An electron leaves an ideal metal for an insulator of relative permittivity 2.5 in a field of about 1 MV/cm. Below what temperature do more electrons tunnel through the barrier top than pass over it? The classical image-potential barrier, the solid green curve, answers this with two readings. The magenta curve uses the full interaction energy with the induced charge, twice the work of removal, and is not the barrier the electron meets.

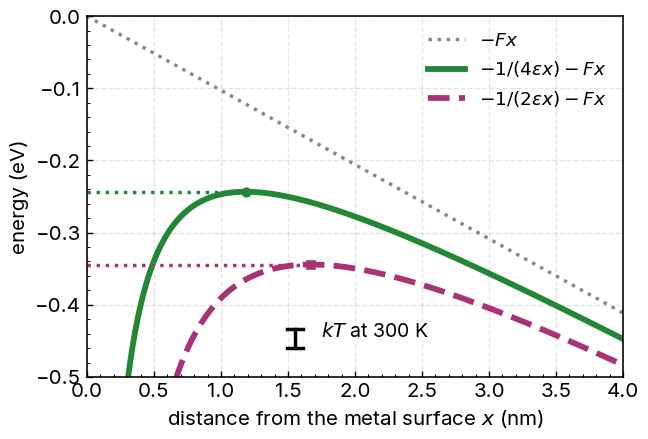

Read the barrier lowering $\Delta$ where the green dotted line meets the energy axis, to about ±0.005 eV. The green marker gives the position of the top, $x_0=1.18\pm0.03$ nm.

At the top, the image and field terms each contribute $-\Delta/2$. The curvature there is therefore

$$
V''(x_0)=-\frac{\Delta}{x_0^2},
$$

so neither the permittivity nor the field has to be known separately. For an electron of mass $m$ at energy $\eta$ above a parabolic top, the transmission is $1/(1+e^{-2\pi\eta/\hbar\omega})$, with $\omega^2=\Delta/(m x_0^2)$. Weighted by the Boltzmann factor $e^{-\eta/kT}$, it gives a flux symmetric about the top, half below and half above, when

$$
kT_{1/2}=\frac{\hbar\omega}{\pi}=\frac{1}{\pi x_0}\sqrt{\frac{\hbar^2\Delta}{m}} .
$$

With the free-electron value $\hbar^2/m=0.0762$ eV nm², your $\Delta$ should give $kT_{1/2}\approx0.037$ eV, or $T_{1/2}\approx425$ K. The position contributes 2.5% and the height, under the root, only 1%: together about ±12 K.

The parabola can be tested on the drawing. One $kT$ bar below the top, it predicts a width of $2x_0\sqrt{2kT/\Delta}\approx1.1$ nm. Measure the green curve there: the total width agrees, though the outer side takes the larger share.

At 300 K, most of the emitted electrons thus tunnel through the top, although heat has lifted them close to it. Since $T_{1/2}\propto m^{-1/2}$, a band mass of half the free-electron mass would raise the crossover to about 600 K. An uncertain band mass can easily matter more than the reading error.